## Neutral composition of a random-copolymer brush: limits and scaling

### Model and dimensional analysis

A random copolymer A-r-B with A fraction $f$ lies beneath the A and B domains of a diblock. The premises are these:

- The melt is incompressible, all segments have the same volume $1/\rho_0$ and statistical length $b$, and mean-field theory holds.
- Only A–B contacts cost energy, with parameter $\chi>0$. The interfaces are wide compared with $b$, so chains are continuous Gaussian threads.
- Every copolymer chain has the same $f$, and its sequence is averaged over: it does not adapt to the interface.
- Each domain and the brush are represented by half-spaces of free chains, with $N_A$, $N_B$ and $M$ segments. Constraints from grafting and from block junctions are left out.

Measuring distance in units of $b/\sqrt\chi$ and contour length in units of $1/\chi$ removes $\chi$ from the mean-field equations except in products with chain lengths. Every tension therefore has the form

$$\gamma=k_BT\rho_0 b\sqrt{\chi}\;g(f,\chi N,\chi M),$$

where $N$ is the length of the domain chains. A brush of finite thickness $h$ adds the group $h\sqrt\chi/b$.

### The long-chain limit

Let $\phi$ be the local volume fraction of pure A at its interface with the brush. The local fraction of A segments is $\Phi=\phi+(1-\phi)f$. Subtracting the contact energy of the separate phases leaves

$$\chi\left[\Phi(1-\Phi)-(1-\phi)f(1-f)\right]=\chi(1-f)^2\,\phi(1-\phi).$$

Hence $\chi_A=\chi(1-f)^2$ against pure A. Exchanging A with B and $f$ with $1-f$ gives $\chi_B=\chi f^2$ against pure B.

For infinitely long chains write $\phi=\psi^2$. The conformational free energy of one component is $k_BT\rho_0(b^2/6)\int\psi'^2dz$ per area. Adding the other component, with $1-\phi$ in place of $\phi$, gives

$$\frac{\gamma}{k_BT\rho_0}=\int\left[\frac{b^2\phi'^2}{24\,\phi(1-\phi)}+\chi_{\rm eff}\,\phi(1-\phi)\right]dz .$$

At the minimum the two terms are equal, so $\phi'=\phi(1-\phi)/\ell$ with $\ell=b/\sqrt{24\chi_{\rm eff}}$. The integral is then $2\chi_{\rm eff}\ell=b\sqrt{\chi_{\rm eff}/6}$. With $\gamma_{AB}=k_BT\rho_0b\sqrt{\chi/6}$, the long-chain A–B tension,

$$\gamma_{A,\rm br}=\gamma_{AB}(1-f),\qquad \gamma_{B,\rm br}=\gamma_{AB}f,$$

$$\boxed{\gamma_{B,\rm br}-\gamma_{A,\rm br}=\gamma_{AB}(2f-1)}$$

The difference vanishes at $f=1/2$. An A-rich brush, $f>1/2$, favours A.

### Leading correction for finite chains

For free chains of $N$ segments, the conformational free energy per area, in units of $k_BT\rho_0$, is the stationary value over the field $w$ of

$$-\frac1N\int q(z,N)\,dz-\int w\phi\,dz,\qquad \partial_s q=\frac{b^2}{6}q''-wq,\quad q(z,0)=1.$$

Because of stationarity, the first correction follows from the infinite-chain field $w_0=b^2\psi''/(6\psi)$ and the infinite-chain profile. Put $q=\psi p$. Then $\psi^2\partial_sp=(b^2/6)(\psi^2p')'$, so $\int\psi^2p\,dz$ keeps its initial value $\int\psi\,dz$. Near the interface $p\to1$ for long chains, as the initial excess spreads into the bulk. Therefore

$$\int q(z,N)\,dz=\int\psi^2p\,dz+\int(\psi-\psi^2)p\,dz\;\to\;\int\psi^2dz+2\int(\psi-\psi^2)\,dz .$$

The first term on the right is proportional to the number of segments and belongs to the bulk. The second lowers the tension. For the profile above, $x=\sqrt\phi$ gives

$$\int(\psi-\psi^2)\,dz=\ell\int_0^1\frac{2\,dx}{1+x}=2\ell\ln2 .$$

Both components contribute, so division by $2\chi_{\rm eff}\ell$ yields

$$\gamma=\gamma_\infty\left[1-\frac{2\ln2}{\chi_{\rm eff}}\left(\frac1N+\frac1M\right)+\dots\right],$$

where $\gamma_\infty$ is the infinite-chain value. Define $c_i=(2\ln2/\chi)(1/N_i+1/M)$ for $i=A,B$. To first order in $c_i$,

$$\frac{\gamma_{B,\rm br}-\gamma_{A,\rm br}}{\gamma_{AB}}=2f-1-\frac{c_B}{f}+\frac{c_A}{1-f}.$$

**Equal domain chains.** For $c_A=c_B=c$ the right side is $(2f-1)\{1+c/[f(1-f)]\}$. The neutral point stays at $1/2$, while the slope there rises by the factor $1+4c$. The neutral point survives beyond this order: exchanging A and B maps $f$ to $1-f$ and reverses the sign of the difference.

**Unequal domain chains.** Setting the difference to zero near $f=1/2$ gives

$$f_0=\frac12+\frac{2\ln2}{\chi}\left(\frac1{N_B}-\frac1{N_A}\right).$$

The brush length cancels. Shorter B chains lower the B tension, and the neutral brush must contain more A.

### Close to a pure brush

Take $N_A=N_B=M=N$. As $f\to1$, $\chi_A$ falls and the brush material becomes miscible with A. With $\phi=1/2+m$, the Flory–Huggins free energy per segment is, up to a constant and to fourth order,

$$\left(\frac2N-\chi_A\right)m^2+\frac{4}{3N}m^4 .$$

Two phases require $\epsilon=\chi_AN-2>0$, and they have $m=\pm m_0$ with $m_0^2=3\epsilon/8$. The edge lies at

$$1-f=u_c=\sqrt{\frac{2}{\chi N}} .$$

The random-phase approximation gives the gradient coefficient for slow variations. The inverse of the Debye function is $1+q^2Nb^2/18+\dots$ at wavenumber $q$, which gives $b^2/[36\phi(1-\phi)]$, or $b^2/9$ at $\phi=1/2$. The profile is $m_0\tanh(z/\xi)$ with $\xi=(b/3)\sqrt{2N/\epsilon}$. This exceeds the coil size without bound as $\epsilon\to0$, so the slow-variation premise holds. The tension is

$$\gamma_{A,\rm br}=2k_BT\rho_0\,\frac b3\sqrt{\frac4{3N}}\int_{-m_0}^{m_0}(m_0^2-m^2)\,dm=\frac{k_BT\rho_0b}{3\sqrt{2N}}\,\epsilon^{3/2}.$$

With $y=(1-f)/u_c$, so that $\epsilon\approx4(y-1)$, this becomes $\gamma_{A,\rm br}/\gamma_{AB}\approx(8/\sqrt6)\,u_c\,(y-1)^{3/2}$. It meets the long-chain line $u_cy$ at $y_*=$ 1.63, which serves as the crossover.

Matching the near-edge law to the long-chain line is shown here for $N_A=N_B=M=N$, with the tension divided by $\gamma_{AB}u_c$ so that $\chi N$ drops out of both curves. Between the edge at $y=1$ and the crossover at $y_*=$ 1.63, the near-edge law lies below the long-chain line, which misses the vanishing of the tension at the edge. Beyond $y_*$ the near-edge law rises above the line, and the long-chain form takes over.

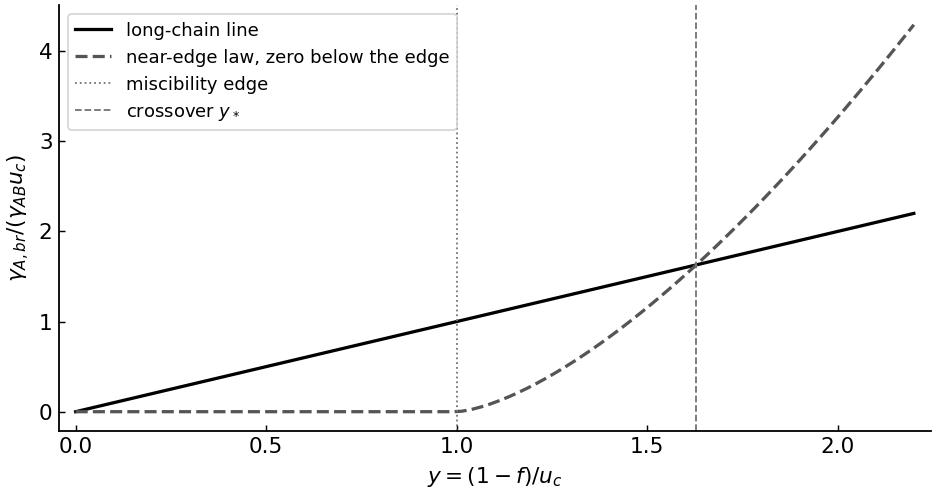

| Range of $1-f$ | $\gamma_{A,\rm br}/\gamma_{AB}$ |
|---|---|
| below $u_c$ | $0$ |
| just above $u_c$ | $(8/\sqrt6)\,u_c\,(y-1)^{3/2}$ |
| far above $y_*u_c$ | $(1-f)-c/(1-f)$ |

The B tension follows by replacing $1-f$ with $f$. At $f=1/2$ the edge is reached at $\chi N=8$, and the crossover at $\chi N=8y_*^2=$ 21.2. For $2<\chi N<8$ both tensions vanish throughout $1-u_c<f<u_c$: the neutral point has widened into an interval.

### Brush thickness

In the long-chain profile equal steps of $\phi$ carry equal shares of the tension. The share stored deeper than $h$ below the plane $\phi=1/2$ is therefore

$$\phi(-h)=\frac1{1+e^{h/\ell}} .$$

For $h\gg\ell$ it decays as $e^{-h/\ell}$. For $h\ll\ell$ it tends to one half, so the half-space premise fails. The crossover is $h\sim\ell$, and at $f=1/2$ this length is $\ell=2b/\sqrt{24\chi}$.

### Numbers for a styrene–vinylpyridine model

Let A stand for styrene and B for vinylpyridine. The assumed model parameters are $\chi=$ 0.1, $b=$ 0.7 nm, $\rho_0=$ 6 nm$^{-3}$, $N_A=N_B=M=$ 600 and $h=$ 6 nm. All results below belong to this model. At 450 K:

| Quantity | Value |
|---|---|
| $\gamma_{AB}$ | 3.37 mN/m |
| $\chi N$ | 60 |
| slope correction $4c$ at $f=1/2$ | 0.185 |
| miscibility edge $u_c$ | 0.183 |
| crossover $y_*u_c$ | 0.297 |
| $\ell$ at $f=1/2$ | 0.904 nm |
| share of tension deeper than $h$ | 0.00131 |

The neutral composition lies on the long-chain side of the crossover. For $f=$ 0.55 the long-chain difference is 0.337 mN/m, and the first correction raises it to 0.400 mN/m. If the domain chains instead have $N_A=$ 700 and $N_B=$ 500, the neutral fraction moves to $f_0=$ 0.5079.

For lamellae with equal A and B footprints, upright lamellae have a mean brush tension $(\gamma_{A,\rm br}+\gamma_{B,\rm br})/2$. Flat lamellae with A at the brush have $\gamma_{A,\rm br}$. The brush contribution thus favours flat lamellae by $|\gamma_{B,\rm br}-\gamma_{A,\rm br}|/2$, once the preferred block touches the brush. If the tension difference may not exceed $\tau$, the permitted composition error is, to first order in $f-1/2$,

$$\delta f=\frac{\tau}{2\gamma_{AB}(1+4c)} .$$

An assumed tolerance $\tau=$ 0.1 mN/m gives $\delta f=$ 0.0125. In the long-chain limit $\delta f\propto\chi^{-1/2}$ at fixed $\tau$, $T$, $\rho_0$ and $b$: a fourfold $\chi$ halves the composition window without moving its centre.